Wigner–Eisenbud time delay and the causality bound

Premises and conventions

A nonrelativistic electron of mass m moves in the s wave (zero orbital angular momentum) of a fixed centre. The potential V(r) is real, independent of time and energy, and zero for r > R. The length R is its range. There is one channel, so the electron leaves with the energy E > 0 that it brought in. Its wave number is k = √(2mE)/ħ and its speed is v = ħk/m, which gives dE/dk = ħv. Stationary states vary as exp(−iEt/ħ), and a prime means ∂/∂r.

The radial function u, which is r times the wave function, obeys

−u″ + U(r)u = k²u,   u(0) = 0,   U = (2m/ħ²)V.   (1)

We take u real and scale it so that

u = sin(kr + δ)   for r ≥ R.   (2)

This defines the phase shift δ(E), which we choose continuous in E and equal to zero for V = 0. The phase at the edge of the potential is φ = kR + δ.

Problem 1. From phase shift to time delay

A wave packet is sent toward the centre. How much later does it return to a radius r > R than it would for V = 0?

Solution. Multiplying (2) by −2i exp(iδ) separates the incoming and outgoing waves:

−2i exp(iδ) u = exp(−ikr) − S exp(ikr),   S = exp(2iδ).

Superpose these states with a real, smooth amplitude a(E) that vanishes outside an interval of positive energies. Apart from a constant sign, the outgoing packet is

ψ(r, t) = ∫ a(E) exp[iΘ(E) − iEt/ħ] dE,   Θ = kr + 2δ.

Neighbouring energies add in phase where the total phase is stationary in E, that is, at t = ħ dΘ/dE. With ħ dk/dE = 1/v this time is

t = r/v + 2ħ dδ/dE.

The same argument gives t = −r/v for the incoming packet, whatever the potential. For V = 0 the outgoing packet passes at t = r/v. The difference is the Wigner–Eisenbud time delay,

τ = 2ħ dδ/dE = (2/v) dδ/dk.   (3)

A rising phase means a delay and a falling phase means an advance.

For a packet of finite bandwidth, define the arrival time as the mean of t with weight |ψ|² at fixed r. Multiplying ψ by t is the same as applying −iħ d/dE to its spectrum a exp(iΘ). Parseval's theorem then gives

⟨t⟩ = ∫ a² ħ(dΘ/dE) dE / ∫ a² dE,   (4)

because the term containing a da/dE integrates to zero. The mean delay is therefore the average of τ with weight a², and it tends to τ(E) as the spectrum is narrowed around E.

Problem 2. The delay at a resonance

Let S be a background factor exp(2iδ_b), with δ_b real and smooth, times a ratio of two linear functions of E. The ratio has a pole at E_r − iΓ/2, with Γ > 0, and tends to 1 far from it. Find τ(E) and the peak of its resonant part.

Solution. Since δ is real, |S| = 1 at real energies. This places the zero of the ratio at the complex conjugate of the pole:

S = exp(2iδ_b) (E − E_r − iΓ/2)/(E − E_r + iΓ/2).

The ratio equals exp(2iη), so δ = δ_b + η, with

η = π/2 + arctan[2(E − E_r)/Γ],   cot η = 2(E_r − E)/Γ.   (5)

The resonant phase η rises by π and passes π/2 at E_r. Its slope is (Γ/2)/[(E − E_r)² + Γ²/4], and (3) gives

τ = ħΓ/[(E − E_r)² + Γ²/4] + 2ħ dδ_b/dE.   (6)

For a constant background the delay is the first term alone. This Lorentzian has its peak 4ħ/Γ at E_r and falls to half of that at E_r ± Γ/2, so Γ is its full width at half maximum. Its integral over the whole energy axis is 2πħ for any Γ: halving the width doubles the height.

At the complex energy of the pole, |exp(−iEt/ħ)|² = exp(−Γt/ħ). This defines the lifetime ħ/Γ. The peak resonant delay is four lifetimes.

Problem 3. The causality bound

Express dδ/dk through the integral N = ∫ u² dr, taken from 0 to R, and deduce a lower limit on the delay.

Solution. Let w = ∂u/∂k. Because U does not depend on k, differentiating (1) gives

−w″ + Uw = k²w + 2ku.

Multiply this by u, multiply (1) by w, and subtract. The potential drops out:

(u′w − uw′)′ = 2ku².

Integrate from 0 to R. At the origin u and w both vanish. At R, equation (2) supplies

u = sin φ,   u′ = k cos φ,
w = (R + dδ/dk) cos φ,
w′ = cos φ − k(R + dδ/dk) sin φ.

Hence k(R + dδ/dk) − sin φ cos φ = 2k ∫ u² dr, or

dδ/dk = 2N − R + sin(2φ)/(2k).   (7)

Since u is real, N ≥ 0. Also sin 2φ ≥ −1. Together these give Wigner's causality bound,

dδ/dk ≥ −R − 1/(2k).   (8)

Multiplying by 2/v and using 1/(kv) = ħ/(2E) turns it into a bound on time:

τ ≥ −2R/v − ħ/(2E).   (9)

Each term of (7) has a meaning. The incoming part of (2) has amplitude 1/2 and carries the flux v/4. The first term contributes 4N/v to τ, which is the probability stored inside R divided by the incoming flux. This is called the dwell time, and it cannot be negative. The second term contributes −2R/v, which removes the time of free flight from R to the centre and back.

The third term comes from interference. Outside the potential, u² = 1/2 − cos(2kr + 2δ)/2, where the cosine is the cross term of the incoming and outgoing waves. If the radius R is moved outward through this region, the right side of (7) changes at the rate 2 sin²φ − 1 + cos 2φ = 0. The third term thus cancels the interference ripple in N and keeps dδ/dk independent of where the boundary is drawn.

Problem 4. What the bound allows

(a) Find the delay for an impenetrable sphere of radius R. (b) Show that the term 1/(2k) in (8) cannot be dropped. (c) Let the phase fall by π, following (6) with a constant background and with Γ replaced by −G, where G > 0. How small can G be?

Solution. (a) The wave vanishes at R, so δ = −kR and N = 0. Equation (3) gives τ = −2R/v. The packet turns back at the surface and saves the path 2R.

(b) Take a square well of radius R whose interior wave number at E = 0 is q₀ = π/(2R) + 2κ/π, with a fixed κ > 0. At energy E the interior solution is proportional to sin qr, with q = √(q₀² + k²). As R shrinks,

qR = π/2 + 2κR/π + O(R²),   so   q cot qR → −κ.

Continuity of u′/u at R then gives k cot φ → −κ. At k = κ this means cot φ → −1 and sin 2φ → −1. Inside the well |u| ≤ 1/|sin qR|, which tends to 1, so N → 0. Equation (7) now gives dδ/dk → −1/(2k). Narrow wells come arbitrarily close to the bound, and the coefficient 1/2 in (8) cannot be reduced.

(c) At the centre of the feature the delay would be −4ħ/G. Inequality (9) requires

G ≥ 4ħv/(2R + 1/k),   (10)

with k and v taken at the centre. The bound places no limit on how steeply the phase may rise, but the range of the potential and the energy together limit how steeply it may fall.

Problem 5. Photodetachment as half a collision

A light pulse frees an electron from a negative ion. The electron has the energy E = ħω − E_th, where ħω is the photon energy and E_th is the threshold of the channel. To first order in the field, each frequency drives a radial wave χ that obeys

χ″ + (k² − U)χ = (2m/ħ²) f(E) s(r),   χ(0) = 0.

The source s(r) describes the dipole coupling to the initial bound state. Take it real, independent of E and zero for r > R. Take the pulse spectrum f(E) real, smooth and confined to an interval above threshold, so that the pulse is centred on t = 0. Find the delay of the emitted electron.

Solution. No electron comes in from outside, so χ = C exp(ikr) for r ≥ R. Combining the equation for χ with (1) gives

(uχ′ − u′χ)′ = (2m/ħ²) f s u.

Integrate from 0 to R and write D(E) = ∫ u s dr over that interval. The bracket vanishes at the origin. At R it equals

C exp(ikR) (ik sin φ − k cos φ) = −kC exp(−iδ).

Therefore

C = −[2m f D/(ħ²k)] exp(iδ).

The factor in square brackets is real and takes the role of a(E) in Problem 1. The phase of the outgoing wave is now Θ = kr + δ, with δ appearing once. Relative to a free electron that leaves the origin at t = 0, the photodetachment delay is

τ_ph = ħ dδ/dE = τ/2.   (11)

By (4), a pulse of finite bandwidth measures the average of τ_ph with weight (fD/k)². Halving (6) and (9) shows that the resonant part of τ_ph peaks at 2ħ/Γ and that

τ_ph ≥ −R/v − ħ/(4E).   (12)

Problem 6. A solvable shape resonance

A shape resonance is a state held temporarily behind a barrier of the potential. Let V = −V₀ for r < R, and put a thin barrier at the outer edge of this well. Treat the barrier in the limit of zero thickness, with the product of height and thickness fixed at B. Find dδ/dk, E_r and Γ.

Solution. In the well, u is proportional to sin qr, with q = √(2m(E + V₀))/ħ. Integrating (1) across the barrier shows that u is continuous and that u′ jumps by gu, where g = 2mB/ħ². Just outside the barrier the ratio L = u′/u is therefore

L = q cot qR + g = k cot φ.   (13)

The second equality follows from (2) and fixes δ = φ − kR.

The interior wave is u = sin φ sin(qr)/sin(qR). Integrating its square gives N = b sin²φ, with the length

b = [R/2 − sin(2qR)/(4q)]/sin²(qR).

Differentiating (13) with dq/dk = k/q gives dL/dk = −2kb. Differentiating cot φ = L/k then yields

dδ/dk = (2k²b + L)/(k² + L²) − R.   (14)

This agrees with (7), because sin²φ = k²/(k² + L²) and sin(2φ)/(2k) = L/(k² + L²).

To connect with Problem 2, take δ_b = −kR as the background and match cot φ to the straight line in (5), in value and in slope. The values match at the energy where L = 0, which defines E_r. The slope of cot φ at that energy is −2b/(ħv), and the slope of the line is −2/Γ. Thus

L(E_r) = 0,   Γ = ħv/b at E = E_r.   (15)

At this energy cot qR = −g/q, so the length becomes b = R/2 + g(1 + gR)/(2q²). Replacing cot φ by the straight line gives the one-pole form of the photodetachment delay,

τ_pole = (ħΓ/2)/[(E − E_r)² + Γ²/4] − R/v.   (16)

At E_r, both (14) and (16) give τ_ph = 2ħ/Γ − R/v.

Problem 7. H⁻ photodetachment across the ¹P shape resonance

Model an H⁻ ion from a hydrogen process plasma as an isolated ion with a fixed nucleus, and set m equal to the electron mass. The final state has ¹P symmetry: total spin 0 and total orbital angular momentum 1. Keep one channel of this symmetry, in which the hydrogen atom is left in its 2p state and the electron leaves in an s wave. The model contains no other channel and no force beyond R.

Use the potential of Problem 6 with these assumed parameters: range R = 1 nm, well depth V₀ = 0.25 eV, barrier strength B = 0.2 eV·nm and threshold E_th = 10.95 eV. They are chosen to put a resonance near a photon energy of 11 eV. All results below belong to this model and are not measured properties of H⁻.

Find the resonance, follow the delay across it, and compare the delay with the causality bound.

Solution. The barrier gives g = 5.25 nm⁻¹. The lowest root of L = 0 lies at qR = 2.67. It corresponds to E_r = 21.8 meV and to a photon energy of 10.972 eV. At this energy

k = 0.756 nm⁻¹,   v = 8.76 × 10⁴ m/s,   b = 2.80 nm.

Equation (15) gives Γ = 20.6 meV, so the lifetime of the matched pole is ħ/Γ = 32.0 fs.

An electron scattered in this channel at E_r would have a resonant delay 4ħ/Γ = 128 fs. The background subtracts 2R/v = 22.8 fs and leaves τ = 105 fs. Photodetachment gives half of each:

τ_ph(E_r) = 2ħ/Γ − R/v = 63.9 fs − 11.4 fs = 52.5 fs.

The table follows the delay across the resonance. The column τ_ph comes from (11) and (14), the column τ_pole from (16), and the last column is the right side of (12).

E (meV) | ħω (eV) | τ_ph (fs) | τ_pole (fs) | bound (fs)
5 | 10.955 | 6.5 | -6.4 | -56.8
10 | 10.960 | 21.3 | 10.8 | -33.3
15 | 10.965 | 40.6 | 30.8 | -24.7
21.8 | 10.972 | 52.5 | 52.5 | -19.0
30 | 10.980 | 26.4 | 29.4 | -15.2
60 | 11.010 | -1.2 | -2.6 | -9.6
100 | 11.050 | -3.1 | -4.2 | -7.0

The two delay columns agree at E_r by construction. They differ elsewhere because L/k is not a straight line in E. The maximum of τ_ph is 53.6 fs and lies at E = 20.4 meV, below E_r.

In the last two rows τ_ph is negative: the background advance R/v outweighs the rise of φ, and the electron arrives ahead of the free reference. In every row τ_ph lies above the bound.

The electron energy E runs from 5 to 100 meV in the plot of τ_ph, τ_pole and the bound (12), with R = 1 nm, V₀ = 0.25 eV and B = 0.2 eV·nm held fixed. The two delay curves cross at E_r = 21.8 meV, just past the maximum of τ_ph, and toward threshold the one-pole form falls well below the full result. On the high-energy side τ_ph turns into a small advance and comes closer to the bound, but stays above it.

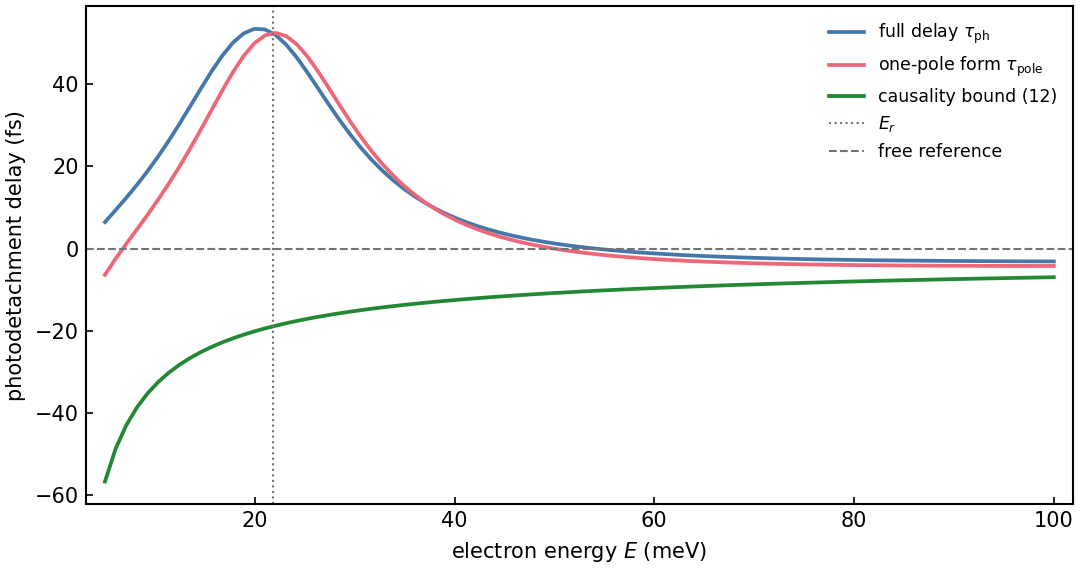

Finally, reverse the resonance so that the phase falls. For this range and this energy, (10) requires a width of at least 69.4 meV, which exceeds Γ. No potential that meets our premises with this range can produce, at this energy, a falling phase as sharp as the rising one found here.

At a photon energy of 10.972 eV, a narrow-band electron packet from the model ion thus arrives 52.5 fs late and trails the free reference by vτ_ph = 4.60 nm. At the same electron energy, causality limits the advance for any such potential of range 1 nm to 19.0 fs, a lead of R + 1/(2k) = 1.66 nm.